\section*{Passivating a silicon (111) film: a wrong attempt and its repair}

\subsection*{The attempt, which is wrong}

\textbf{Lecturer.} The calculation you have brought is wrong, and so is the gap it ends with. Set it out from its premises, so that we can find the line at which it fails.

\textbf{Student.} I use a tight-binding model of a silicon (111) film on the unrelaxed diamond lattice, with nearest-neighbour hopping and no spin--orbit coupling. Each atom carries four orthonormal orbitals $(s,p_x,p_y,p_z)$ with on-site energies $E_s$ and $E_p$. The $p$ orbitals of all atoms point along the same cubic axes. The Slater--Koster block that couples an atom (rows) to a neighbour (columns) in the direction of the unit vector $\mathbf l$ is
\begin{equation}
t(\mathbf l)=\begin{pmatrix} V_{ss} & V_{sp}\,\mathbf l^{T}\\ -V_{sp}\,\mathbf l & (V_\sigma-V_\pi)\,\mathbf l\,\mathbf l^{T}+V_\pi\mathbf 1\end{pmatrix},
\label{eq:sk}
\end{equation}
where vectors count as columns. An atom of sublattice A has its four neighbours, all of sublattice B, in the directions $\mathbf u_j/\sqrt3$, with the bond signs
\begin{equation}
\begin{aligned}
\mathbf u_0&=(1,1,1), & \mathbf u_1&=(1,-1,-1),\\
\mathbf u_2&=(-1,1,-1), & \mathbf u_3&=(-1,-1,1).
\end{aligned}
\label{eq:signs}
\end{equation}
I write the blocks from A to B and obtain those from B to A by transposition.

The film normal is $\mathbf n=\mathbf u_0/\sqrt3$. There are $N=6$ bilayers, and from bottom to top the atomic planes are $B_1,A_1,\dots,B_N,A_N$. Three bonds per atom join the two planes of a bilayer, and one bond along $\mathbf n$ joins $A_m$ to $B_{m+1}$. Each atom of $B_1$ and of $A_N$ is left with one dangling bond.

\textbf{Lecturer.} Fix the parameters and the zero of energy.

\textbf{Student.} In the bulk at $\Gamma$ the four blocks add to $\mathrm{diag}(4V_{ss},V_x,V_x,V_x)$ with $V_x=\frac43(V_\sigma+2V_\pi)$. The levels there are $E_s\pm4V_{ss}$ and the threefold $E_p\pm V_x$. I assume the round model values $E_s=-4$~eV, $V_{ss}=-2$~eV, $V_{sp}=2.5$~eV and $V_\pi=-0.75$~eV. I then set $E_p=V_x=E_0/2$, where $E_0=3.35$~eV is the direct gap of silicon (compiled value, Tiago 2004). This gives $V_\sigma=2.756$~eV and puts the $p$ levels at $0$ and $E_0$. The $s$ levels lie outside that interval, at -12.0 and 4.0~eV. All film energies that follow belong to this model.

I work at in-plane wave vector $\mathbf k_\parallel=0$, where the film Hamiltonian $H_0$ is a matrix of order $8N$. There are $8N$ valence electrons per surface cell, and each of the two dangling bonds takes its one electron out of the count. The rest fill $4N-1$ levels, one for each intact bond. By the gap I mean the distance from the highest filled to the lowest empty level at $\mathbf k_\parallel=0$.

\textbf{Lecturer.} At that wave vector the threefold axis lets you split the matrix.

\textbf{Student.} Yes. The three bonds from $A_m$ to $B_m$ have $\mathbf l\cdot\mathbf n=-1/3$, and their components across $\mathbf n$ add to zero. So $s$ and $p_n=\mathbf n\cdot\mathbf p$ form an axial chain of their own. By Eq.~\eqref{eq:sk} its blocks from $A_m$ to $B_{m+1}$ and from $A_m$ to $B_m$ are
\begin{equation}
T_1=\begin{pmatrix}V_{ss}&V_{sp}\\-V_{sp}&V_\sigma\end{pmatrix},\qquad
T_3=\begin{pmatrix}3V_{ss}&-V_{sp}\\V_{sp}&\frac13(V_\sigma+8V_\pi)\end{pmatrix}.
\label{eq:chain}
\end{equation}
The two $p$ orbitals across $\mathbf n$ form two identical transverse chains, with the hopping $V_\pi$ between bilayers and $\frac13(4V_\sigma+5V_\pi)$ within them.

Now I passivate. The $sp^3$ hybrid that points along the bond signs $\mathbf u=(u_1,u_2,u_3)$, where the light-face $u_i$ are components, is
\begin{equation}
|h\rangle=\tfrac12\bigl(|s\rangle+u_1|p_x\rangle+u_2|p_y\rangle+u_3|p_z\rangle\bigr).
\label{eq:hybrid}
\end{equation}
Its column of coefficients is $q/2$ with $q=(1,u_1,u_2,u_3)$. Raising it by an energy $d>0$ adds to the on-site block of its atom
\begin{equation}
M=d\,|h\rangle\langle h|=\frac d4\,q\,q^{T}.
\label{eq:shift}
\end{equation}
Both cut bonds lie along the $[111]$ axis, so I take $\mathbf u=(1,1,1)$ on both faces:
\begin{equation}
M_{\mathrm{top}}=M_{\mathrm{bottom}}=\frac d4\begin{pmatrix}1&1&1&1\\1&1&1&1\\1&1&1&1\\1&1&1&1\end{pmatrix}\qquad\text{(wrong).}
\label{eq:wrong}
\end{equation}
With an assumed shift $d=30$~eV, diagonalisation puts the highest filled level at -0.093~eV and the lowest empty one at 2.367~eV. My answer is
\begin{equation}
E_g=2.460\ \text{eV}\qquad\text{(wrong).}
\label{eq:wronggap}
\end{equation}

\subsection*{The symptom}

\textbf{Student.} I did check it. My matrix has the eigenvalues $d,0,0,0$, so it raises one orbital by $d$ and leaves three alone. The four matrices built from Eq.~\eqref{eq:signs} add up to $d$ times the unit matrix. And the lowest empty level converges: it is at 2.432~eV for $d=300$~eV and at 2.439~eV for $d=3000$~eV. What is left to go wrong?

\textbf{Lecturer.} The projector on any unit vector passes your first check, and any orthonormal set of four vectors passes the second. We shall see that any projector passes the third. None of them asks which orbital you raised. Count the levels between $0$ and $E_0$ instead, first with no shift at all.

\textbf{Student.} For $d=0$ there are two, as many as there are dangling bonds, at 1.279 and 1.427~eV. With my shift there is one, the level at 2.367~eV.

\textbf{Lecturer.} So you treated two faces and removed one level, and your film has a smaller gap than the bulk has at $\Gamma$.

\textbf{Student.} That proves nothing. A passivated surface might still bind a state of its own, and such a state could lie below $E_0$.

\textbf{Lecturer.} Then the other face would bind one too. Inversion through the centre of the film exchanges $A_m$ with $B_{N+1-m}$, keeps each $s$ orbital and reverses each $p$ orbital. On the orbitals it acts as
\begin{equation}
\Pi=\mathrm{diag}(1,-1,-1,-1),\qquad \Pi\,t(\mathbf l)\,\Pi=t(-\mathbf l)=t(\mathbf l)^{T}.
\label{eq:inversion}
\end{equation}
It therefore commutes with $H_0$ at $\mathbf k_\parallel=0$. It also exchanges the two dangling bonds, so it commutes with a passivation that treats them alike. Every nondegenerate level of such a film is even or odd, and has one half of its probability in the lower three bilayers. What does your level have there?

\textbf{Student.} It has 97.6 per cent. Could that be an accidental mixture of an even and an odd state of the same energy?

\textbf{Lecturer.} There is no second state to mix with: the nearest other level is 1.08~eV away. A nondegenerate level that sits on one side of a symmetric film is the symptom. Your Hamiltonian has lost the inversion symmetry. Since $H_0$ has it, the fault is in the added matrices, and the state points to the bottom face.

\subsection*{The faulty line}

\textbf{Lecturer.} The faulty line is Eq.~\eqref{eq:wrong}. A bond that leaves an A atom along $\mathbf u_j$ leaves the B atom at its other end along $-\mathbf u_j$. The top atom is of type A, and its dangling bond points up, along $(1,1,1)$. The bottom atom is of type B, and its dangling bond points down, along $(-1,-1,-1)$. You used the same signs for both sublattices. Your hopping blocks escaped because transposition reverses the bond for you, by Eq.~\eqref{eq:inversion}.

\textbf{Student.} But $qq^{T}$ is quadratic in $q$. Reversing the bond ought to drop out.

\textbf{Lecturer.} Reversing all of $q$ drops out. Reversing the bond turns $(1,\mathbf u)$ into $(1,-\mathbf u)$, and the $s$ coefficient keeps its sign. The relative sign of $s$ and $p$ is what decides which way a hybrid points. The two matrices are
\begin{equation}
M_A=\frac d4\begin{pmatrix}1&\mathbf u_0^{T}\\ \mathbf u_0&\mathbf u_0\mathbf u_0^{T}\end{pmatrix},\qquad
M_B=\frac d4\begin{pmatrix}1&-\mathbf u_0^{T}\\ -\mathbf u_0&\mathbf u_0\mathbf u_0^{T}\end{pmatrix}.
\label{eq:pair}
\end{equation}
They agree in the $s$--$s$ and $p$--$p$ entries and differ in the six $s$--$p$ entries. On the bottom atom you added the unwanted term
\begin{equation}
M_A-M_B=\frac d2\begin{pmatrix}0&\mathbf u_0^{T}\\ \mathbf u_0&0\end{pmatrix},
\label{eq:difference}
\end{equation}
whose eigenvalues are $\pm\frac{\sqrt3}{2}d$, $0$ and $0$. Its trace vanishes, so a check of the trace misses it, and it grows in proportion to $d$.

\textbf{Student.} The sign of an orbital is a convention. I could declare that the $p$ orbitals of every B atom point the other way, and then $M_A$ would be right on both faces.

\textbf{Lecturer.} You could, because $\Pi M_B\Pi=M_A$. But that change of basis also turns every block $t$ from A to B into $t\,\Pi$. Make both changes and you get the spectrum of the correctly passivated film. You took the hopping from one convention and the passivation from the other.

\textbf{Student.} Still, my orbital lies on the right axis. It must overlap the dangling hybrid, so a large enough $d$ should push that hybrid out as well.

\textbf{Lecturer.} Expand your orbital $|w\rangle$, whose column is $\frac12(1,\mathbf u_0)$, in the true hybrids $|h_j^B\rangle$ of the bottom atom, whose columns are $\frac12(1,-\mathbf u_j)$. The overlaps are $\frac14(1-\mathbf u_0\cdot\mathbf u_j)$. The scalar product is $3$ for $j=0$ and $-1$ otherwise, so
\begin{equation}
|w\rangle=\tfrac12\bigl(-|h_0^B\rangle+|h_1^B\rangle+|h_2^B\rangle+|h_3^B\rangle\bigr).
\label{eq:expansion}
\end{equation}
One quarter of what you raise is the dangling hybrid, and three quarters belong to the three intact bonds. In the hybrid basis your matrix raises all four diagonal entries by the same $d/4$ and couples the hybrids with entries $\pm d/4$.

A matrix of rank one also leaves everything orthogonal to its vector unshifted, however large $d$ is. In the axial plane of the bottom atom you have
\begin{equation}
|w\rangle=\frac{|s\rangle+\sqrt3\,|p_n\rangle}{2},\qquad
|h_0^B\rangle=\frac{|s\rangle-\sqrt3\,|p_n\rangle}{2},
\label{eq:axial}
\end{equation}
and the orbital orthogonal to $|w\rangle$ is
\begin{equation}
|g\rangle=\frac{\sqrt3\,|s\rangle-|p_n\rangle}{2},\qquad |\langle h_0^B|g\rangle|^2=\frac34 .
\label{eq:survivor}
\end{equation}
The orbital that you keep in the film is three quarters dangling hybrid. The one you should have kept is $(\sqrt3\,|s\rangle+|p_n\rangle)/2$, which is the normalised sum of the three bonding hybrids.

\subsection*{The mended derivation}

\textbf{Student.} Then I start again from the rule that the bond signs are those of the vector from the atom towards its missing neighbour. With $\eta=+1$ on A and $\eta=-1$ on B,
\begin{equation}
q_j=(1,\eta\,\mathbf u_j),\qquad q_j^{T}q_k=1+\mathbf u_j\cdot\mathbf u_k=4\delta_{jk}.
\label{eq:ortho}
\end{equation}
The four hybrids $q_j/2$ of either atom are an orthonormal basis of its $s$--$p$ space. If $D$ is the set of its dangling bonds, the operator that raises those hybrids by $d$ and leaves the others alone is a sum of projectors:
\begin{equation}
M=\frac d4\sum_{j\in D}q_j\,q_j^{T},\qquad
M q_k=\begin{cases}d\,q_k,&k\in D,\\0,&k\notin D.\end{cases}
\label{eq:mended}
\end{equation}
So the matrices of several dangling bonds add, with no cross terms. In this film $D$ holds the single bond $j=0$ on each face. The top atom keeps the matrix in Eq.~\eqref{eq:wrong}, and the bottom atom gets
\begin{equation}
M_{\mathrm{bottom}}=M_B=\frac d4\begin{pmatrix}1&-1&-1&-1\\-1&1&1&1\\-1&1&1&1\\-1&1&1&1\end{pmatrix}.
\label{eq:bottom}
\end{equation}

\textbf{Lecturer.} Now $M_{\mathrm{bottom}}=\Pi M_{\mathrm{top}}\Pi$, and inversion is restored. The second half of Eq.~\eqref{eq:mended} is the check you lacked: the matrix must annihilate the hybrid of every intact bond, with that hybrid taken from the actual position of the neighbour.

\textbf{Student.} I still do not see why a wrong matrix converged so well, or why I should trust the right one at a finite $d$.

\textbf{Lecturer.} One calculation answers both. Write the film Hamiltonian as $H_0+dP$, where $P$ projects on the raised orbitals. Orbitals on different atoms are orthogonal, so $P$ is a projector in your attempt as well. Let $Q=1-P$, and write $H_{PQ}=PH_0Q$ and so on. For an eigenvector with the parts $\psi_P$ and $\psi_Q$, the $P$ rows of the eigenvalue equation give
\begin{equation}
\psi_P=(E-d-H_{PP})^{-1}H_{PQ}\,\psi_Q .
\label{eq:eliminate}
\end{equation}
Inserting this in the $Q$ rows leaves
\begin{equation}
\bigl[H_{QQ}+H_{QP}(E-d-H_{PP})^{-1}H_{PQ}\bigr]\psi_Q=E\,\psi_Q .
\label{eq:schur}
\end{equation}
Take a level that stays finite as $d$ grows, and let $d$ be large compared with $|E|$ and the norm of $H_0$. The inverse is then $-1/d+O(d^{-2})$. In the limit the levels are those of $H_{QQ}$, the film with the raised orbitals deleted from the basis. For a nondegenerate level $E_\infty$ of $H_{QQ}$ with normalised eigenvector $\psi$, first-order perturbation theory in $1/d$ gives
\begin{equation}
E(d)=E_\infty-\frac Cd+O(d^{-2}),\qquad C=\lVert PH_0\psi\rVert^2\ge0 .
\label{eq:convergence}
\end{equation}

\textbf{Student.} And nothing in that argument used the direction of the raised orbitals.

\textbf{Lecturer.} Nothing. With Eq.~\eqref{eq:mended} the deleted orbitals are the dangling hybrids, so the channel levels converge to the hybrid-free limit with a leading error proportional to $1/d$. With Eq.~\eqref{eq:wrong} they converge by the same law to the levels of a different film, the one that keeps $|g\rangle$ on its bottom face.

There is also a bound for finite $d$. Since $P$ is positive semidefinite, the min--max theorem says that no level, counted from the bottom, falls when $d$ rises. Restricting the trial vectors to the range of $Q$, where the shift vanishes, shows that each such level lies at or below the corresponding level of $H_{QQ}$. A level thus approaches its limit from below and cannot pass it.

\subsection*{The size of the error}

\textbf{Student.} Both versions raise combinations of $s$ and $p_n$. At $\mathbf k_\parallel=0$ the transverse levels therefore have $C=0$ and do not depend on $d$ or on the mistake. The highest filled one is at -0.093~eV and the lowest empty one at 3.443~eV. The mistake acts on the axial chain of Eq.~\eqref{eq:chain}, so I tabulate the lowest empty axial level $E$. The last row comes from diagonalising $H_{QQ}$ and evaluating $C$ from Eq.~\eqref{eq:convergence}.

\begin{center}
\begin{tabular}{ccccc}
\hline
 & \multicolumn{2}{c}{wrong signs} & \multicolumn{2}{c}{mended signs}\\
$d$ (eV) & $E$ (eV) & $d\,(E_\infty-E)$ (eV$^2$) & $E$ (eV) & $d\,(E_\infty-E)$ (eV$^2$)\\
\hline
30 & 2.3669 & 2.189 & 3.5414 & 0.263\\
300 & 2.4325 & 2.229 & 3.5494 & 0.233\\
3000 & 2.4391 & 2.233 & 3.5501 & 0.230\\
$\infty$ & 2.4399 & 2.233 & 3.5502 & 0.230\\
\hline
\end{tabular}
\end{center}

In both versions the product $d\,(E_\infty-E)$ settles at its $C$, but the two limits are 1.110~eV apart. The mended level has one half of its probability in the lower three bilayers, and the mended film has no level between $0$ and $E_0$.

Each level approaches its own limit from below, as I see by plotting the lowest empty axial level $E$ against $d$ for the same film with $N=6$. At small $d$ both versions start from the dangling-bond level at 1.279 eV. With the mended signs the level climbs past the lowest empty transverse level at 3.443 eV, while with the wrong signs it converges just as well but stops at 2.440 eV, below $E_0$.

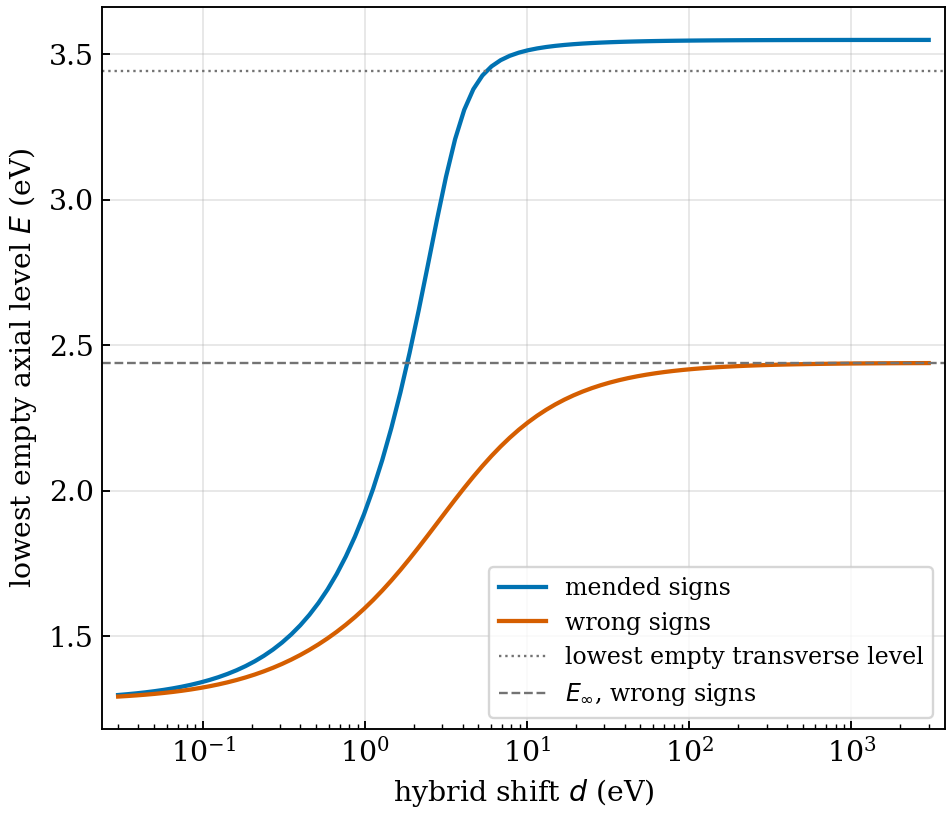

\textbf{Lecturer.} Then read off the gap. At $d=30$~eV the mended axial level already lies above the lowest empty transverse level, and it cannot come down as $d$ rises. The highest filled axial level stays below the highest filled transverse one, since even its limit is -0.462~eV with the mended signs and -0.587~eV with the wrong ones. Both edges of the mended gap are therefore transverse levels, and for every $d\ge30$~eV
\begin{equation}
E_g=3.537\ \text{eV}.
\label{eq:rightgap}
\end{equation}
Confinement widens the gap of the model by 0.187~eV over $E_0$. Equation~\eqref{eq:wronggap} had it narrowed by 0.890~eV, so even the sign of the change was wrong.

\textbf{Student.} How much of that comes from my having chosen a finite shift?

\textbf{Lecturer.} With the right signs, stopping at $d=30$~eV leaves the lowest empty axial level 8.8~meV below its limit and leaves the gap unchanged. With the wrong signs the same level is a further 1.175~eV too low, and the gap is too small by 1.076~eV, or 30 per cent. By the min--max bound, no shift lifts your level above 2.440~eV. With the same bond signs on both sublattices, the gap of this film at $\mathbf k_\parallel=0$ is too small by at least 1.004~eV for every $d$.